# Margin comments on the multiple-histogram equations

**The result.** $K$ independent equilibrium runs sample one energy function. Run $k$ has inverse temperature $\beta_k=1/(k_BT_k)$ and sorts $N_k$ recorded energies into a histogram $H_k(E)$. The combined estimate of the density of states is

$$\hat g(E)=\frac{\sum_k H_k(E)/s_k}{\sum_k (N_k/s_k)\,e^{f_k-\beta_kE}},\qquad e^{-f_k}=\sum_E \hat g(E)\,e^{-\beta_kE}.$$

Here $s_k=1+2\tau_k$, and $\tau_k=\sum_{t\ge1}\rho_k(t)$ is the integrated autocorrelation time in units of the sampling interval. Angle brackets denote means over repetitions of all runs. Except in comments 8 and 9, the $f_k$ are held at their true values.

## 1. What a single run says about g

The probability of bin $E$ in run $k$ is $p_k(E)=g(E)\,e^{f_k-\beta_kE}$, where $g(E)$ is the number of states in the bin and the Boltzmann factor is taken at the bin centre. With the abbreviation

$$a_k(E)=N_k\,e^{f_k-\beta_kE}$$

the expected histogram is $\langle H_k\rangle=a_k\,g$. Each run therefore supplies its own unbiased estimate $r_k=H_k/a_k$ of the same number $g(E)$. The task is to average the $r_k$ with suitable weights.

## 2. Where the factor s comes from

$H_k(E)$ is a sum of $N_k$ indicators, each equal to 1 if the sample lies in the bin and 0 otherwise. Adding their covariances gives

$$\mathrm{Var}\,H_k=N_kp_k(1-p_k)\Big[1+2\sum_{t=1}^{N_k-1}\Big(1-\frac{t}{N_k}\Big)\rho_k(t)\Big].$$

For a summable $\rho_k$ and $N_k\to\infty$ the bracket tends to $1+2\tau_k=s_k$. Two premises then give the short form: $p_k\ll1$, and one $\tau_k$ that serves all bins of run $k$. Under them

$$\mathrm{Var}\,H_k=s_k\,\langle H_k\rangle .$$

A simple chain makes this concrete. Let it record each independent state $s$ times in succession. Two samples at lag $t<s$ belong to the same state with probability $1-t/s$, so $\rho(t)=1-t/s$ and $\tau=(s-1)/2$, which returns $1+2\tau=s$. The histogram is then $H_k=s_kn_k$, where $n_k$ counts independent states. If $n_k$ is Poisson distributed with mean $m_k=\langle H_k\rangle/s_k$, the variance of $H_k$ is $s_k^2m_k=s_k\langle H_k\rangle$, as required. The numbers below use this chain.

## 3. A Cu₃Au lattice model to try it on

The model has fixed composition on a face-centred cubic lattice of $4L^3$ sites, with an assumed $L$ = 6. Its ordered and disordered phases have equal weight at $T_0$ = 663 K. Their mean energies at $T_0$ differ by $\Lambda=4L^3q$, with an assumed latent heat $q$ = 10 meV per site. Within each phase the energy is assumed to be Gaussian with variance $\sigma^2=4L^3c\,(k_BT_0)^2$, where $c$ = 1 is an assumed heat capacity per site in units of $k_B$. This gives $\Lambda$ = 8.64 eV and $\sigma$ = 1.68 eV.

With $E$ measured from the midpoint between the phases, the probability density at $T_0$ is

$$P_0(E)=\frac{1}{2\sigma\sqrt{2\pi}}\Big[e^{-(E+\Lambda/2)^2/2\sigma^2}+e^{-(E-\Lambda/2)^2/2\sigma^2}\Big].$$

At another temperature it is multiplied by $e^{-\delta_kE}$, with $\delta_k=\beta_k-\beta_0$, and normalised again:

$$P_k(E)=P_0(E)\,\frac{e^{-\delta_kE}}{z_k},\qquad z_k=e^{\delta_k^2\sigma^2/2}\cosh\frac{\delta_k\Lambda}{2}=e^{f_0-f_k}.$$

Two runs bracket the transition, at $T_1$ = 648 K and $T_2$ = 678 K. Each records 100000 energies in bins of width $w$ = 0.1 eV. An assumed $\tau$ = 4.5 for both runs gives $s$ = 10.0. The expected number of independent states in a bin is $m_k(E)=(N_k/s_k)\,w\,P_k(E)$:

| Bin centre (eV) | $m_1$ | $m_2$ |
|---|---|---|
| −2 | 27.6 | 6.20 |
| 0 | 2.32 | 2.55 |
| +2 | 5.45 | 29.2 |

The central bin lies between the two phases and is the poorest of the three in total count.

## 4. Wrong attempt: the observed histogram as variance

**This derivation is wrong. It is set out so that its fault can be found.**

Independent estimates are combined with weights inversely proportional to their variances. The histogram $H_k$ is a count, so its variance is taken to be

$$\mathrm{Var}\,H_k\approx s_k\,H_k(E).\qquad\text{(wrong)}$$

Since $r_k=H_k/a_k$, its variance would be $s_kH_k/a_k^2$, and its weight would be $a_k^2/(s_kH_k)$. The weighted mean is

$$g_w(E)=\frac{\sum_k \dfrac{a_k^2}{s_kH_k}\,\dfrac{H_k}{a_k}}{\sum_k \dfrac{a_k^2}{s_kH_k}}=\frac{\sum_k a_k/s_k}{\sum_k a_k^2/(s_kH_k)}.\qquad\text{(wrong)}$$

Take made-up readings for the central bin, $H_1$ = 10 and $H_2$ = 40. Division by $s$ leaves 1 and 4 independent states. The attempt then reports

$g_w(0)/g(0)$ = 0.694 (wrong),

where the model's own $g(0)$ serves as the unit.

## 5. The symptom

Two checks expose the formula without any knowledge of the true $g$.

*An empty bin.* Let one $H_k(E)$ tend to zero while the others stay finite. The denominator of $g_w$ diverges and $g_w(E)\to0$. One run that happens to miss a bin erases whatever the other runs found there.

*A split run.* Take one run with 10 independent states in a bin and cut it into halves that hold 7 and 3. The data are the same, so the estimate should stay the same. For the whole run, the wrong formula gives $H/a$. After the cut, each half has $a/2$, and the formula gives this value multiplied by

$$\frac{4n_1n_2}{(n_1+n_2)^2},$$

which is 0.840 for 7 and 3. An estimate that depends on where a file was cut cannot be a function of the data alone.

Both symptoms have one algebraic root. Written with the single-run estimates $r_k$, the wrong result is

$$g_w=\frac{\sum_k a_k/s_k}{\sum_k (a_k/s_k)/r_k},$$

a weighted harmonic mean. For positive $r_k$ it does not exceed the arithmetic mean with the same weights, and it equals that mean when all $r_k$ agree. Scatter between runs therefore pushes $g_w$ down.

## 6. The faulty line

The fault is the line $\mathrm{Var}\,H_k\approx s_kH_k$. A variance belongs to the distribution from which $H_k$ is drawn. It contains $\langle H_k\rangle$, which does not change when one repetition happens to yield a low count.

The replacement ties the weight to the fluctuation. A run whose count has come out too low is assigned too small a variance and so too large a weight. A run whose count has come out too high is assigned too small a weight. Each $r_k$ is unbiased, but a weighted mean inherits this property if the weights are fixed numbers that add up to 1. Here they depend on the same counts that they multiply.

## 7. The mended derivation

Let $\hat g=\sum_kv_kr_k$ with fixed weights and $\sum_kv_k=1$. For independent runs its variance is $\sum_kv_k^2V_k$, where

$$V_k=\frac{\mathrm{Var}\,H_k}{a_k^2}=\frac{s_k\,a_k\,g}{a_k^2}=\frac{s_k\,g}{a_k}.$$

A Lagrange multiplier for the constraint gives $v_k\propto1/V_k=a_k/(s_kg)$. The expected histogram seems to require the unknown $g(E)$, but $g(E)$ is common to all runs and cancels on normalisation:

$$v_k=\frac{a_k/s_k}{\sum_ja_j/s_j}.$$

Insertion of $r_k=H_k/a_k$ yields

$$\hat g(E)=\frac{\sum_kH_k(E)/s_k}{\sum_ka_k(E)/s_k}=\frac{\sum_kH_k(E)/s_k}{\sum_k(N_k/s_k)\,e^{f_k-\beta_kE}}.$$

This is the arithmetic mean with the weights $a_k/s_k$. It passes both checks. An empty histogram adds nothing to the numerator and leaves the other counts in place. A cut run with unchanged $s$ contributes the same two sums as before. For the readings of comment 4 it gives $\hat g(0)/g(0)$ = 1.03, against the wrong value 0.694.

**The error bar.** The minimum variance is $1/\sum_k(1/V_k)$, so at fixed $f_k$

$$\frac{\mathrm{Var}\,\hat g(E)}{g(E)^2}=\frac1{M(E)},\qquad M(E)=\sum_k\frac{\langle H_k(E)\rangle}{s_k}.$$

Here too the expected histogram stands. The observed sum $\sum_kH_k/s_k$ may be inserted as an estimate of $M$, because its mean is $M$. It also equals the sum of the fitted expectations, $\sum_ka_k\hat g/s_k$, as multiplication of the result by its denominator shows. The substitution that spoiled the weights thus enters after the averaging is done, where it cannot shift $\hat g$.

## 8. How the f's are closed

The $f_k$ on the right depend on $\hat g$ on the left, so the equations are solved together. Replacing every $f_k$ by $f_k+C$ and $\hat g$ by $\hat g\,e^{-C}$ leaves them satisfied. Hence $\hat g$ is fixed up to one factor, and $f_1=0$ may be chosen.

For two runs a single unknown $u=f_2-f_1$ remains. With $\nu_k=N_k/s_k$ and $n_k=H_k/s_k$, the normalisation of run 1 reads

$$\sum_E\frac{n_1(E)+n_2(E)}{\nu_1+\nu_2\,e^{u-(\beta_2-\beta_1)E}}=1.$$

The left side falls steadily from $(\nu_1+\nu_2)/\nu_1$ at $u\to-\infty$ to zero at $u\to\infty$. It therefore crosses 1 once. The normalisation of run 2 then follows, because

$$\sum_k\nu_k\sum_E\hat g\,e^{f_k-\beta_kE}=\sum_E\,(n_1+n_2)=\nu_1+\nu_2 .$$

As a made-up example, take three levels at energies $0,\epsilon,2\epsilon$ with $(\beta_1-\beta_2)\epsilon=1/2$. Let run 1 find 6, 3, 1 independent states and run 2 find 4, 3, 3. The root is $f_2-f_1$ = −0.347.

## 9. What becomes of the narrow-bin premise

The step $1-p_k\approx1$ in comment 2 looks like a restriction on the bins. The estimating equations can be reached without it. For the chain of comment 2 with a fixed number $\nu_k$ of independent states per run, the counts $n_k(E)$ are multinomial. Up to a constant, their log-likelihood is

$$\ell=\sum_k\sum_En_k(E)\,\big[\ln g(E)-\beta_kE+f_k\big],\qquad f_k=-\ln\sum_Eg(E)\,e^{-\beta_kE}.$$

Here $f_k$ moves with $g$, and differentiation gives

$$\frac{\partial\ell}{\partial g(E)}=\frac{\sum_kn_k(E)}{g(E)}-\sum_k\nu_k\,e^{f_k-\beta_kE}.$$

Setting this to zero returns the multiple-histogram equations for bins of any probability. The variance formula of comment 7 still rests on $p_k\ll1$ and on fixed $f_k$.

## 10. The size of the error

**Many counts in every run.** Write $n_k=m_k(1+d_k)$, where $d_k$ has mean zero and variance $1/m_k$. With $v_k=m_k/M$, expansion of the harmonic mean to second order gives

$$\frac{g_w}{g}=\frac1{\sum_kv_k/(1+d_k)}\approx1+\sum_kv_kd_k-\sum_kv_kd_k^2+\Big(\sum_kv_kd_k\Big)^2 .$$

The mean of the third term is $-K/M$ and that of the fourth is $1/M$. Hence

$$\frac{\langle g_w\rangle}{g}-1\approx-\frac{K-1}{M(E)} .$$

The bias has a definite sign, vanishes for one run and is largest where $M(E)$ is smallest. It is $(K-1)/\sqrt M$ times the relative standard deviation $1/\sqrt M$ of the correct estimate.

**Few counts.** For two runs with equal means $m_1=m_2=M/2$ the Poisson average can be done in closed form. The ratio is $g_w/g=(4/M)\,n_1n_2/n$ with $n=n_1+n_2$, and it is zero if either count is zero. At given $n$ the count $n_1$ is binomial with probability 1/2, so the mean of $n_1n_2$ is $n(n-1)/4$. Averaging $(n-1)/M$ over $n\ge1$ gives

$$\frac{\langle g_w\rangle}{g}=1-\frac{1-e^{-M}}{M}.$$

The Poisson average for two runs with equal means gives the mean deficit $1-\langle g_w\rangle/g$, which is plotted against $M$ at fixed $f_k$, together with the many-count estimate $1/M$ and the relative standard deviation $1/\sqrt M$ of $\hat g$. The deficit joins the estimate at large $M$; at small $M$ it levels off towards complete loss of $g$, while the estimate keeps rising. Over the whole range shown it stays below the standard deviation.

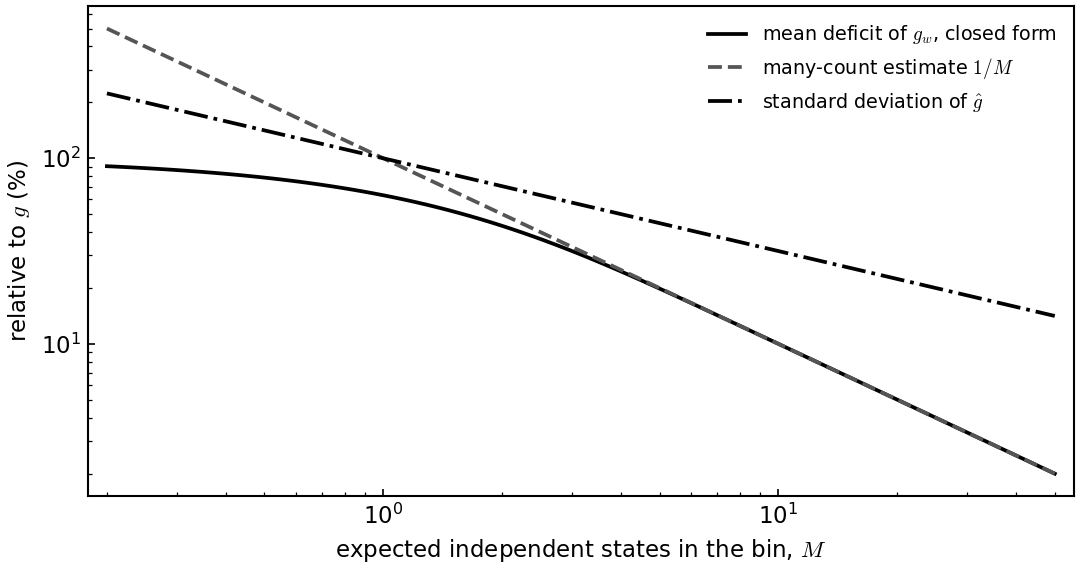

**The Cu₃Au model.** Its two means are unequal, so the average of $g_w/g=M/(m_1^2/n_1+m_2^2/n_2)$ is summed over both Poisson distributions:

| Bin centre (eV) | Mean deficit of $g_w$ (%) | Estimate $1/M$ (%) | Standard deviation of $\hat g$ (%) |
|---|---|---|---|
| −2 | 3.58 | 2.96 | 17.2 |
| 0 | 20.4 | 20.5 | 45.3 |
| +2 | 3.76 | 2.89 | 17.0 |

The correct estimate has no mean deficit at fixed $f_k$. The wrong one loses most in the central bin, between the phases. If $g(0)$ is replaced by the mean of $g_w(0)$, the free energy $-k_BT_0\ln g(0)$ rises by 13.0 meV, and so does the barrier measured from bins that keep their values.

In one pair of runs the central deficit is smaller than the statistical scatter and can hide in it. Repetition separates the two. Let the pair be repeated 20 times, with all histograms entered separately. The relative standard deviation of the correct $\hat g(0)$ falls to 10.1 %. The wrong formula returns $g_w(0)=0$ as soon as one of the histograms misses the bin, and the probability of that is

$$1-\big[(1-e^{-m_1})(1-e^{-m_2})\big]^{J},$$

where $J$ is the number of pairs. For the central bin it amounts to 97.5 %. More data of the same kind sharpen the correct estimate and make the wrong one more likely to erase the bin.